# Porosity left by shrinking conversion in a rigid frame

**Conventions.** A solid A is converted by a gas into a solid C:

$$\nu_A\,\mathrm{A(s)}+\text{gas}\;\rightarrow\;\nu_C\,\mathrm{C(s)}+\text{gas}.$$

The formula volumes $v_A$ and $v_C$ are the volumes per formula unit of the pore-free, stress-free solids. The layer has area $S$ and initial thickness $h_0$, and it starts as pore-free A. The converted fraction $x$ is the fraction of the A units that have reacted. The porosity $p$ is the void volume divided by the whole volume inside the outer surfaces of the layer.

**Premises.** All C that forms stays in the layer until a separate removal step. Stresses relax, so that C takes up the volume $v_C$ per formula unit. The substrate fixes the lateral dimensions.

## Problem 1: The volume ratio

Find the volume of solid in the layer at converted fraction $x$.

**Solution.** The layer starts with $N=Sh_0/v_A$ units of A. At converted fraction $x$ it holds $(1-x)N$ units of A and $x N\nu_C/\nu_A$ units of C. The solid volume is therefore

$$V_s=(1-x)Nv_A+xN\frac{\nu_C}{\nu_A}v_C .$$

Division by $Sh_0=Nv_A$ gives

$$\frac{V_s}{Sh_0}=1-x+xZ,\qquad Z=\frac{\nu_C v_C}{\nu_A v_A}. \tag{1}$$

The volume ratio $Z$ compares the solid formed with the solid consumed, so it contains the reaction coefficients as well as the two formula volumes. At full conversion, $x=1$, the solid volume is $Z$ times the initial one.

## Problem 2: Porosity or thickening

The layer keeps its thickness $h_0$ as long as its solid fits into the original outline. If the solid does not fit, the free top surface rises just far enough to hold it, and no pores remain. Find the porosity and the final thickness $h_1$.

**Solution.** The solid fills the fraction $1-p$ of the volume $Sh_1$. With (1),

$$(1-p)\,h_1=(1-x+xZ)\,h_0. \tag{2}$$

*Case $Z<1$.* The right-hand side does not exceed $h_0$, so the solid fits and $h_1=h_0$. Equation (2) then gives

$$p=x(1-Z),\qquad p=1-Z\ \text{ at full conversion.} \tag{3}$$

*Case $Z>1$.* Keeping $h_1=h_0$ would require $p=x(1-Z)$, which is negative for $x>0$ and hence impossible. The top surface rises, $p=0$, and

$$h_1=\left[1+x(Z-1)\right]h_0,\qquad h_1=Zh_0\ \text{ at full conversion.} \tag{4}$$

The whole volume change appears in the height, because the area $S$ is fixed. At $Z=1$ both cases give $p=0$ and $h_1=h_0$.

## Problem 3: Pore width and wall area

A fully converted layer with $Z<1$ has straight cylindrical pores that run through its thickness. They stand on a square lattice of pitch $b$. Find the pore radius $r$ and the pore wall area per unit of layer area.

**Solution.** One lattice cell has area $b^2$ and contains one pore of cross-section $\pi r^2$. The porosity is the ratio of the two:

$$\frac{\pi r^2}{b^2}=1-Z\quad\Rightarrow\quad r=b\sqrt{\frac{1-Z}{\pi}}. \tag{5}$$

Neighbouring pores stay separate if $r<b/2$, which means $1-Z<\pi/4$. The wall area of one pore is $2\pi r h_0$, so the wall area per layer area is

$$s=\frac{2\pi r h_0}{b^2}=\frac{2h_0}{b}\sqrt{\pi(1-Z)}. \tag{6}$$

The volume ratio fixes the porosity but not the pore width. At a given $Z$, halving the pitch halves the radius and doubles the wall area.

## Problem 4: What the mass reveals

Let $M_A$ and $M_C$ be the masses of the formula units, and let $\rho_A=M_A/v_A$ and $\rho_C=M_C/v_C$ be the densities of the pore-free solids. Find the density of the fully converted rigid layer, pores included, and express the porosity through densities.

**Solution.** Each unit of A is replaced by $\nu_C/\nu_A$ units of C. The mass of the layer changes by the factor

$$\mu=\frac{\nu_C M_C}{\nu_A M_A}. \tag{7}$$

The outer volume is unchanged, so the density of the layer including its pores is

$$\rho_{\text{layer}}=\mu\rho_A. \tag{8}$$

Inserting $v=M/\rho$ into the definition of $Z$ gives $Z=\mu\rho_A/\rho_C$, and therefore

$$p=1-\frac{\mu\rho_A}{\rho_C}=1-\frac{\rho_{\text{layer}}}{\rho_C}. \tag{9}$$

The layer density (8) does not contain $\rho_C$. Mass and outer thickness together thus leave the porosity undetermined until the density of the solid skeleton is known.

## Problem 5: Height change in an etching cycle

In each cycle, the top depth $d$ of a thick film of A is fully converted. A selective step then removes all of C and no A. Find the height change in both cases of Problem 2, and the change after $n$ cycles.

**Solution.** The changes follow from (3) and (4).

| Case | Conversion step | Removal step | Sum |
|---|---|---|---|
| $Z<1$, rigid frame | $0$ | $-d$ | $-d$ |
| $Z>1$, free height | $(Z-1)d$ | $-Zd$ | $-d$ |

After $n$ cycles the surface has moved by $-nd$ in both cases. The amount of C removed per cycle equals a pore-free layer of thickness $Zd$. For $Z<1$ this is less than the height lost, and the difference $(1-Z)d$ is the pore volume per area.

## Problem 6: Reaction and formula volumes for SiO₂ to Al₂O₃

Trimethylaluminium converts SiO₂ into Al₂O₃. In the model reaction all oxygen stays in the solid and silicon leaves as gaseous tetramethylsilane. Find the coefficients, the mass factor and the formula volumes. The silica is a model solid with an assumed density of 2200 kg/m³. The atomic masses are 28.085 amu for Si, 15.999 amu for O and 26.982 amu for Al.

**Solution.** Three SiO₂ contain six oxygen atoms, enough for two Al₂O₃. These need four Al atoms, and the four Al(CH₃)₃ release twelve methyl groups, which three Si atoms bind:

$$3\,\mathrm{SiO_2}+4\,\mathrm{Al(CH_3)_3}\rightarrow 2\,\mathrm{Al_2O_3}+3\,\mathrm{Si(CH_3)_4}. \tag{10}$$

Hence $\nu_A=3$, $\nu_C=2$, and (7) gives $\mu=$ 1.131. The solid gains mass.

The silica formula volume is $v_A=M_A/\rho_A=$ 45.35 Å³.

For Al₂O₃ the reference is corundum, with compiled lattice constants $a=$ 4.7589 Å and $c=$ 12.991 Å (F. Lallet 2009). The base of the hexagonal cell is a rhombus with sides $a$ at an angle of 120°, so its area is $\sqrt3a^2/2$. The cell holds 12 Al and 18 O atoms, which are six formula units:

$$v_{\text{cor}}=\frac{1}{6}\,\frac{\sqrt3}{2}\,a^2c. \tag{11}$$

The result is $v_{\text{cor}}=$ 42.47 Å³, which corresponds to a density of 3987 kg/m³.

## Problem 7: Porosity of the converted silica layer

A silica layer of thickness $h_0=$ 5 nm is fully converted by reaction (10). The formula volume of the Al₂O₃ skeleton is written as $v_C=\sigma v_{\text{cor}}$, where $\sigma=1$ means a skeleton as dense as corundum. Treat this case and two looser model skeletons with the assumed values $\sigma=$ 1.25 and $\sigma=$ 1.8.

**(a)** Find the value of $\sigma$ that separates pore formation from thickening.

**Solution.** With (1) and (10),

$$Z=\frac{2\sigma v_{\text{cor}}}{3v_A}. \tag{12}$$

The boundary is $Z=1$, which gives

$$\sigma^*=\frac{3v_A}{2v_{\text{cor}}}. \tag{13}$$

Its value is $\sigma^*=$ 1.60. A skeleton with $\sigma<\sigma^*$ leaves pores in the rigid frame, and one with $\sigma>\sigma^*$ thickens the layer.

**(b)** Find the porosity and the final thickness for the three skeletons.

**Solution.** Equation (12) supplies $Z$. The first two values lie below 1, so (3) applies. The third lies above 1, so (4) applies.

| $\sigma$ | $Z$ | Porosity $p$ | Final thickness (nm) |
|---|---|---|---|
| 1 | 0.624 | 0.376 | 5 |
| 1.25 | 0.780 | 0.220 | 5 |
| 1.8 | 1.12 | 0 | 5.62 |

These are results of the model, since they rest on the assumed silica density and on the chosen $\sigma$.

How does a looser Al₂O₃ skeleton change the balance between pores and thickening? The plot shows the porosity $p$ and the relative thickening $h_1/h_0-1$ of the fully converted layer against $\sigma$, with the silica density held at 2200 kg/m³. The porosity falls linearly to zero at $\sigma^*=$ 1.60, and beyond this value the layer thickens linearly instead.

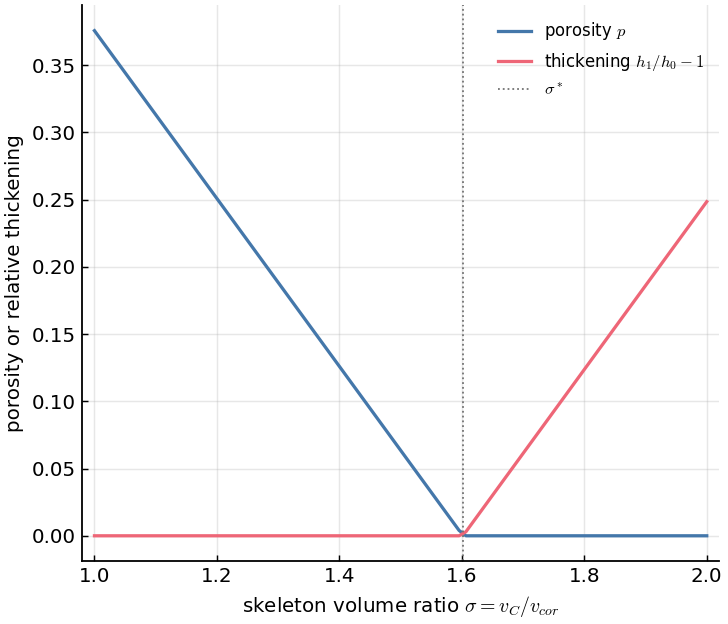

**(c)** Check the porosity for $\sigma=1$ by counting oxygen, and again by mass.

**Solution.** Oxygen stays in the layer and the outer volume is fixed, so the number of oxygen atoms per volume must be the same before and after:

$$\frac{2}{v_A}=\frac{3(1-p)}{v_{\text{cor}}}\quad\Rightarrow\quad p=1-\frac{2v_{\text{cor}}}{3v_A}. \tag{14}$$

This is $1-Z$ with $\sigma=1$. By mass, (8) gives a layer density of 2489 kg/m³. Division by the corundum density and use of (9) return $p=$ 0.376, in agreement with the table.

**(d)** For $\sigma=1$, find the pore radius and wall area with an assumed pore pitch $b=$ 2 nm. Then find the height lost when all Al₂O₃ is removed.

**Solution.** The porosity is below $\pi/4$, so the cylindrical pores of Problem 3 stay separate. Equation (5) gives a radius of 0.692 nm, and (6) gives a wall area of 5.43 per unit of layer area.

The Al₂O₃ present equals a pore-free layer of 3.12 nm. Its removal lowers the surface by the full 5 nm, because the remaining 1.88 nm of equivalent thickness was already void.